# Bubble-free limit of the electroless growth rate

An electroless reaction that releases hydrogen ties the hydrogen flux to the growth rate of the metal. The flux fixes the concentration of dissolved hydrogen at the surface. A ceiling on that concentration is therefore a ceiling on the growth rate.

## 1. Premises and conventions

Amounts are counted in moles, and $c$ is the amount of dissolved H₂ per volume of solution. The coordinate $x$ runs from the growing surface into the solution. Fluxes are positive away from the metal.

- **P1, growth.** The surface is flat, laterally unbounded and uniformly active. From time $t=0$ a dense film of molar volume $V_m$ thickens at a constant rate $v$.
- **P2, yield.** Each deposited metal atom is accompanied by $h>0$ molecules of H₂. All of them enter the solution at $x=0$ in dissolved form. The film neither stores nor consumes hydrogen.
- **P3, transport.** A diffusion layer $0<x<\delta$ of fixed thickness is at rest relative to the surface. In it hydrogen obeys Fick's law with a constant coefficient $D$ and takes part in no reaction.
- **P4, bath.** The solution is hydrogen-free at $x=\delta$ for all $t$, and throughout the layer at $t=0$.
- **P5, solubility.** The liquid has uniform temperature $T$ and pressure $p_0$. Any gas phase is pure, ideal H₂. Henry's law holds: gas at pressure $p$ is in equilibrium with the concentration $c_{\rm sat}\,p/p_0$. Thus $c_{\rm sat}$ is the solubility under hydrogen at pressure $p_0$.
- **P6, threshold.** There is a constant $S\ge1$ such that no bubble forms while $c<Sc_{\rm sat}$ throughout the layer, and bubbles form when $c$ at the surface exceeds $Sc_{\rm sat}$.

The local saturation ratio is $s=c/c_{\rm sat}$. The tolerated value $S$ is a ratio of the same kind; the tolerated relative excess over saturation is $S-1$. Sections 2 to 4 find the largest $s$ that a given $v$ produces. Section 5 derives $S$ for a model surface. Section 6 joins the two.

## 2. Hydrogen flux and yield

In a time $dt$ an area $A$ of film gains the volume $Av\,dt$, that is, the amount $Av\,dt/V_m$ of metal. By P2 the solution receives $h$ times this amount of H₂. Division by $A\,dt$ gives the hydrogen flux at the surface:

$$J=\frac{hv}{V_m}.\tag{1}$$

For copper reduced by formaldehyde in alkaline solution, take the products to be copper, formate, hydrogen and water. A ligand that binds the copper ion is released unchanged and is left out of the equation. With copper and carbon already balanced,

$$\mathrm{Cu^{2+}}+f\,\mathrm{HCHO}+b\,\mathrm{OH^-}\to\mathrm{Cu}+f\,\mathrm{HCOO^-}+h\,\mathrm{H_2}+w\,\mathrm{H_2O}.$$

Three balances remain:

- charge: $2-b=-f$;
- oxygen: $f+b=2f+w$;
- hydrogen: $2f+b=f+2h+2w$.

The first gives $b=f+2$. The second then gives $w=2$, and the third $f=h+1$. The balances leave $h$ free, so one more premise is needed. A copper ion takes two electrons, and each formaldehyde molecule supplies $2/f$ of them. Take one electron per formaldehyde molecule. Then $f=2$, $b=4$ and $h=1$:

$$\mathrm{Cu^{2+}+2\,HCHO+4\,OH^-\to Cu+2\,HCOO^-+H_2+2\,H_2O}.\tag{2}$$

## 3. Steady concentration profile

Let $j(x,t)$ be the hydrogen flux. With no reaction in the layer, the content of a thin slab changes by inflow minus outflow, so $\partial c/\partial t=-\partial j/\partial x$. Fick's law is $j=-D\,\partial c/\partial x$. Up to the appearance of the first bubble, P2 to P4 therefore give

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad -D\left.\frac{\partial c}{\partial x}\right|_{x=0}=J,\qquad c(\delta,t)=0,\qquad c(x,0)=0.\tag{3}$$

In the steady state $\partial j/\partial x=0$, so the flux equals $J$ at each depth and $dc/dx=-J/D$. Integrate from $x$ to $\delta$, where $c$ vanishes:

$$c(x)=\frac{J}{D}\,(\delta-x).\tag{4}$$

The profile is linear and is highest at the metal. Call that value $c_\infty$ and insert (1):

$$c_\infty=\frac{J\delta}{D}=\frac{hv\delta}{V_mD}.\tag{5}$$

## 4. Start-up: the steady value is an upper bound

P6 concerns all positions and times. It must therefore be shown that the concentration does not overshoot $c_\infty$ on the way to the steady state.

**Scaling.** Put

$$\xi=\frac{x}{\delta},\qquad \tau=\frac{Dt}{\delta^2},\qquad \theta=\frac{c}{c_\infty}.$$

Problem (3) becomes $\partial_\tau\theta=\partial_\xi^2\theta$, with $\partial_\xi\theta=-1$ at $\xi=0$, $\theta=0$ at $\xi=1$, and $\theta=0$ at $\tau=0$. Its steady solution is $1-\xi$.

**Subtracting the steady state.** The deficit $\varphi=1-\xi-\theta$ obeys the same differential equation with homogeneous boundary conditions:

$$\partial_\xi\varphi(0,\tau)=0,\qquad\varphi(1,\tau)=0,\qquad\varphi(\xi,0)=1-\xi.$$

**Modes.** The product $\cos(\lambda\xi)\,e^{-\lambda^2\tau}$ solves the equation and has zero slope at $\xi=0$. It vanishes at $\xi=1$ if $\cos\lambda=0$, so

$$\lambda_n=\left(n+\tfrac12\right)\pi,\qquad n=0,1,2,\dots$$

These cosines are the eigenfunctions of a regular Sturm–Liouville problem. They are complete and orthogonal on $0<\xi<1$, and the square of each integrates to $1/2$.

**Coefficients.** Project the initial deficit on mode $n$ and integrate by parts. The boundary term vanishes, because $1-\xi$ is zero at one end and the sine at the other:

$$b_n=2\int_0^1(1-\xi)\cos(\lambda_n\xi)\,d\xi=\frac{2}{\lambda_n}\int_0^1\sin(\lambda_n\xi)\,d\xi=\frac{2}{\lambda_n^2}.$$

The solution is

$$\theta(\xi,\tau)=1-\xi-\sum_{n=0}^\infty\frac{2}{\lambda_n^2}\cos(\lambda_n\xi)\,e^{-\lambda_n^2\tau}.\tag{6}$$

**At the surface.** Setting $\xi=0$ gives the surface concentration $c_s(t)=c(0,t)$:

$$\frac{c_s(t)}{c_\infty}=1-\sum_{n=0}^\infty\frac{2}{\lambda_n^2}\,e^{-\lambda_n^2\tau}.\tag{7}$$

At $\tau=0$ the sum is $(8/\pi^2)\sum_n(2n+1)^{-2}=1$, so $c_s$ starts at zero, as P4 requires. Each term of the sum is positive and decreases with time. Hence $c_s$ rises monotonically toward $c_\infty$ and stays below it. The slowest mode decays with the time constant

$$t_0=\frac{\delta^2}{\lambda_0^2D}=\frac{4\delta^2}{\pi^2D}.\tag{8}$$

**Inside the layer.** The scaled flux $g=-\partial_\xi\theta$ also obeys the diffusion equation. It is 0 initially and 1 at $\xi=0$. At $\xi=1$ its slope vanishes, since there $\partial_\xi g=-\partial_\tau\theta=0$. Reflection about $\xi=1$ therefore extends $g$ to a bounded solution on $0<\xi<2$, with the value 1 at both ends and initial value 0. The maximum principle for the diffusion equation gives $0\le g\le1$. So $\theta$ does not increase with $\xi$, and

$$c(x,t)\le c_s(t)<c_\infty\qquad(0\le x\le\delta,\ t\ge0).\tag{9}$$

## 5. The tolerated ratio $S$

Let the gas–liquid interface have a constant tension $\gamma$. Omit gravity, and take $s$ as uniform over the size of a gas body.

**Direction of gas exchange.** The chemical potential of the ideal gas is $\mu_0+RT\ln(p/p_0)$, where $R$ is the gas constant and $\mu_0$ the value at $p_0$. By Henry's law that of the dissolved hydrogen is $\mu_0+RT\ln s$. Hydrogen passes toward the lower chemical potential. A gas body thus gains hydrogen if $p<sp_0$ and loses it if $p>sp_0$.

### A free bubble

By the Young–Laplace law, a spherical bubble of radius $r$ has the pressure $p_0+2\gamma/r$. For $s\le1$ this exceeds $sp_0$ at any radius, and the bubble dissolves. This is the reason for taking $S\ge1$ in P6.

For $s>1$, consider forming a bubble of gas at the chemical potential of the solution, that is, at pressure $sp_0$. The reversible work is the interface term minus the pressure difference times the volume:

$$W(r)=4\pi\gamma r^2-\frac{4\pi}{3}(s-1)p_0r^3.$$

The derivative $8\pi\gamma r-4\pi(s-1)p_0r^2$ changes from positive to negative at the critical radius $r^*$, where $W$ takes its maximum $W^*$:

$$r^*=\frac{2\gamma}{(s-1)p_0},\qquad W^*=\frac{16\pi\gamma^3}{3(s-1)^2p_0^2}.\tag{10}$$

Bubbles smaller than $r^*$ dissolve and larger ones grow. Exceeding saturation is therefore not sufficient for growth: a gas body of low enough curvature must also be present.

### A gas pocket in a cavity

Adopt the following model of the surface.

- **M1.** Bubbles originate from gas pockets in cavities with circular mouths of radius $a$, and by no other route. The pockets are present, with a flat meniscus, when $s$ reaches 1.
- **M2.** The meniscus is a spherical cap pinned at the rim and in mechanical equilibrium. Its height above the mouth is $z\ge0$.
- **M3.** Each pocket sees the surface concentration $c_s$ and does not disturb the profile (6).

The radius of curvature $\rho$ of the cap follows from $\rho^2=a^2+(\rho-z)^2$, which gives $\rho=(a^2+z^2)/(2z)$. The pocket pressure is

$$p(z)=p_0+\frac{2\gamma}{\rho}=p_0+\frac{4\gamma z}{a^2+z^2}.\tag{11}$$

It has an upper bound, since

$$\frac{2\gamma}{a}-\frac{4\gamma z}{a^2+z^2}=\frac{2\gamma\,(a-z)^2}{a\,(a^2+z^2)}\ge0.$$

The maximum, $p_0+2\gamma/a$, belongs to the hemisphere $z=a$.

Equilibrium with the solution requires $p(z)=sp_0$. With $q=(s-1)p_0a/(2\gamma)$ this reads $q\,(a^2+z^2)=2az$, a quadratic with the roots

$$z_\pm=a\,\frac{1\pm\sqrt{1-q^2}}{q}.\tag{12}$$

**Case $0<q<1$.** Both roots are real, and $z_-<a<z_+$. On $0\le z\le a$ both the pressure and the volume of the pocket rise with $z$, so its gas content rises with $z$ too. Below $z_-$ the pocket has $p<sp_0$, gains gas and rises. Between $z_-$ and $a$ it has $p>sp_0$, loses gas and sinks. The root $z_-$ is stable, and a meniscus that starts flat does not pass the hemisphere.

**Case $q>1$.** There is no real root, and $p(z)<sp_0$ at each height. The pocket keeps gaining gas and grows into a bubble.

The threshold is $q=1$. The model therefore satisfies P6 with

$$S=1+\frac{2\gamma}{ap_0}.\tag{13}$$

This decreases with $a$. On a surface with cavities of several sizes, the widest mouth that holds a pocket sets $S$.

For $1<s<S$, equation (13) gives $(s-1)p_0<2\gamma/a$. Inserted in (10), this shows that a free bubble would need

$$r^*>a,\qquad W^*>\frac{4\pi}{3}\gamma a^2.\tag{14}$$

## 6. The limit on the growth rate

By (9), the concentration stays below $Sc_{\rm sat}$ at all positions and times if $c_\infty<Sc_{\rm sat}$. By P6 no bubble then forms. With (5) the condition is $hv\delta/(V_mD)<Sc_{\rm sat}$. Solving for $v$:

$$\boxed{\,v<v_{\max}=\frac{V_mD\,S\,c_{\rm sat}}{h\,\delta}\,}\tag{15}$$

The result holds under P1 to P6. If $S$ is taken from (13), M1 to M3 are needed as well.

The factors follow the steps of the derivation. The flux that the layer carries with its surface at the threshold is

$$J_{\max}=\frac{DSc_{\rm sat}}{\delta}.\tag{16}$$

Division by $h$ turns this into a flux of metal, and multiplication by $V_m$ turns that into a velocity. The steady saturation ratio at the surface can be written

$$s_\infty=\frac{c_\infty}{c_{\rm sat}}=S\,\frac{v}{v_{\max}}.\tag{17}$$

**Above the limit.** For $v>v_{\max}$, the monotonic rise (7) crosses the threshold at one finite time $t_i=\tau_i\delta^2/D$. Setting $c_s=Sc_{\rm sat}$ and using (17),

$$\sum_{n=0}^\infty\frac{2}{\lambda_n^2}\,e^{-\lambda_n^2\tau_i}=1-\frac{v_{\max}}{v}.\tag{18}$$

The sum exceeds its first term, $(8/\pi^2)e^{-t_i/t_0}$. It is less than $e^{-t_i/t_0}$, because the coefficients add to 1 and the higher modes decay faster. Taking logarithms,

$$t_0\ln\frac{8/\pi^2}{1-v_{\max}/v}<t_i<t_0\ln\frac{1}{1-v_{\max}/v}.\tag{19}$$

The film has the thickness $vt_i$ when the threshold is reached. For growth of unlimited duration, the bound in (15) therefore cannot be raised.

**Further consequences.**

1. Since $S\ge1$, growth slower than $v_1=V_mDc_{\rm sat}/(h\delta)$ is bubble-free whatever the value of $S$. The solution then stays below saturation.
2. Rate and layer thickness enter through their product. A prescribed rate $v$ is bubble-free if $\delta<V_mDSc_{\rm sat}/(hv)$.
3. For a divalent metal ion, Faraday's law gives the partial current density of deposition as $i=2Fv/V_m$ in magnitude, with $F$ the Faraday constant. Its limit is $i_{\max}=2FJ_{\max}/h$, in which $V_m$ has cancelled.
4. Let the bath and the initial layer hold a uniform concentration $c_b<Sc_{\rm sat}$ in place of zero. Then $c-c_b$ obeys (3), and $Sc_{\rm sat}$ in (15) is replaced by $Sc_{\rm sat}-c_b$.

## 7. Two variants of the transport premise

Both variants are treated in the steady state, with the surface concentration set against the same threshold.

### Surface advancing into a solution at rest

In P3 the layer travels with the surface. Suppose instead that the solution rests relative to the substrate, with $\delta$ still measured from the surface. Seen from the surface, the liquid moves with velocity $-v$, and the constant flux has a convective part:

$$-vc-D\frac{dc}{dx}=\frac{hv}{V_m}.$$

The quantity $c+h/V_m$ thus has the logarithmic derivative $-v/D$. With $c(\delta)=0$,

$$c(x)=\frac{h}{V_m}\left[e^{v(\delta-x)/D}-1\right].$$

Setting $c(0)=Sc_{\rm sat}$ gives the modified limit

$$v_{\max}'=\frac{D}{\delta}\ln(1+\varepsilon),\qquad\varepsilon=\frac{V_mSc_{\rm sat}}{h}.\tag{20}$$

In this notation (15) is $v_{\max}=\varepsilon D/\delta$. For $\varepsilon>0$ one has $\varepsilon-\varepsilon^2/2<\ln(1+\varepsilon)<\varepsilon$. The advance of the surface therefore lowers the limit by a fraction less than $\varepsilon/2$.

### Flow toward the surface

Replace the resting layer by an incompressible flow whose normal velocity is $u=-Bx^2$, with a constant $B>0$. Let $c$ depend on $x$ alone and vanish as $x\to\infty$. The steady balance is

$$D\frac{d^2c}{dx^2}=-Bx^2\frac{dc}{dx}.$$

Since $u=0$ at the surface, the flux there is diffusive and equals $J$. One integration gives

$$\frac{dc}{dx}=-\frac{J}{D}\,e^{-Bx^3/(3D)}.$$

A second integration, from the surface to infinity, gives $c(0)=J\delta/D$ with

$$\delta=\int_0^\infty e^{-Bx^3/(3D)}\,dx=\Gamma\!\left(\tfrac43\right)\left(\frac{3D}{B}\right)^{1/3}.\tag{21}$$

The last step uses the substitution $y=Bx^3/(3D)$ and $\Gamma(1/3)/3=\Gamma(4/3)$. Equations (5) and (15) keep their form, with $\delta$ now fixed by the flow and by the diffusion coefficient of hydrogen. In this flow $v_{\max}\propto D^{2/3}B^{1/3}$, so doubling the limit takes an eightfold $B$.

## 8. Numerical illustration: formaldehyde copper

A copper seed layer of thickness $L$ = 100 nm is to be grown on a flat wafer by reaction (2), so $h=1$. The bath is at 300 K and $p_0$ = 100 kPa. Take P1 to P6 and M1 to M3. The parameters in the table are assumed round values of a model film and bath, and all results are the model's.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Molar volume of the film | $V_m$ | 7 cm³/mol |
| Diffusion coefficient of H₂ | $D$ | 5 × 10⁻⁹ m²/s |
| Solubility of H₂ at $p_0$ | $c_{\rm sat}$ | 0.8 mol/m³ |
| Diffusion layer thickness | $\delta$ | 50 µm |
| Interface tension | $\gamma$ | 0.07 N/m |
| Widest cavity mouth, radius | $a$ | 1 µm |

**Threshold.** The pocket in the widest mouth holds an excess pressure of at most $2\gamma/a$ = 140 kPa. By (13), $S$ = 2.40, and the tolerated concentration is $Sc_{\rm sat}$ = 1.92 mol/m³. Between saturation and this concentration, by (14), the work $W^*$ to form a free bubble of the critical radius exceeds $4\pi\gamma a^2/3$, which is about 7.1 × 10⁷ times the thermal energy $k_BT$.

**Limit.** Equation (16) gives $J_{\max}$ = 1.92 × 10⁻⁴ mol/(m² s). Equation (15) then gives

$v_{\max}$ = **1.34 nm/s**,

or 4.84 µm per hour. The corresponding partial current density is 37.1 A/m². The solution stays below saturation for rates under $v_1$ = 0.560 nm/s. The variant (20) would lower the limit by a fraction of about 6.7 × 10⁻⁶.

**A rate above the limit.** Try $v$ = 2 nm/s. By (17) the surface heads for $s_\infty$ = 3.57, which exceeds $S$. The time constant (8) is $t_0$ = 0.203 s. The root of (18) gives $t_i$ = 0.183 s, below the upper bound of 0.226 s from (19). The film is then 0.367 nm thick, less than a hundredth of $L$. To make this rate bubble-free, the diffusion layer must be thinner than 33.6 µm. Alternatively, at the original $\delta$, equation (13) requires the radius of the widest mouth to be below 0.544 µm.

The surface crosses the threshold $S$ at $t_i$ when $v$ = 2 nm/s, but only approaches it from below at $v_{\max}$ = 1.34 nm/s, and stays below saturation at $v_1$ = 0.560 nm/s. The curves show $c_s/c_{\rm sat}$ against time from (7), with the tabulated parameters, and all three level off with the same time constant $t_0$. Beyond $t_i$ the top curve is only the course that the concentration would take if no bubbles formed.

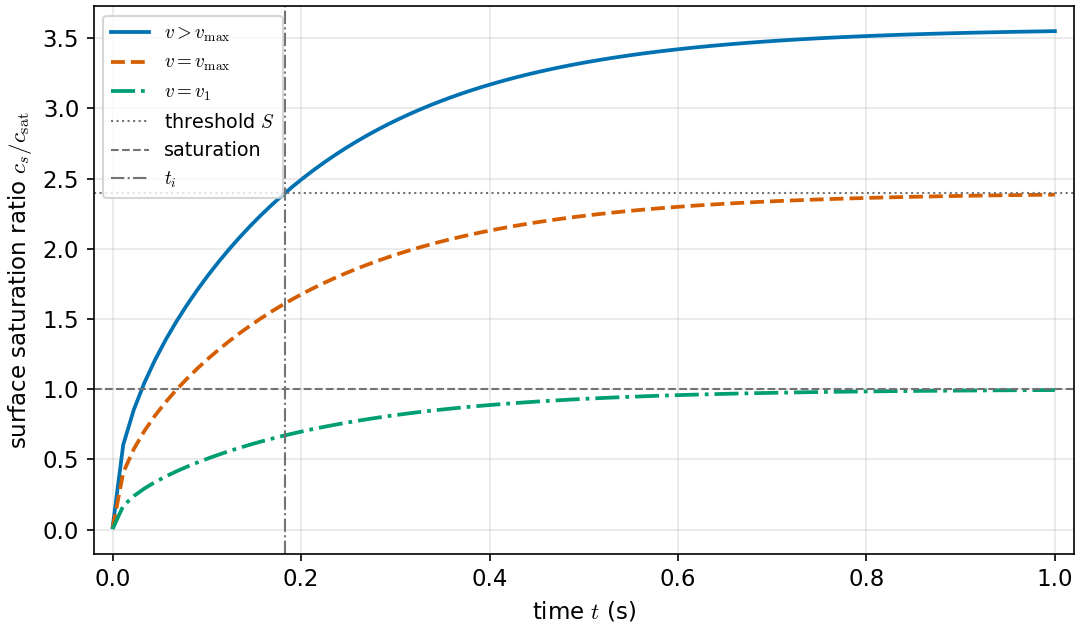

**Deposition time.** With the tabulated parameters and a constant rate that obeys (15), the seed layer takes longer than $L/v_{\max}$ = 74.4 s to grow.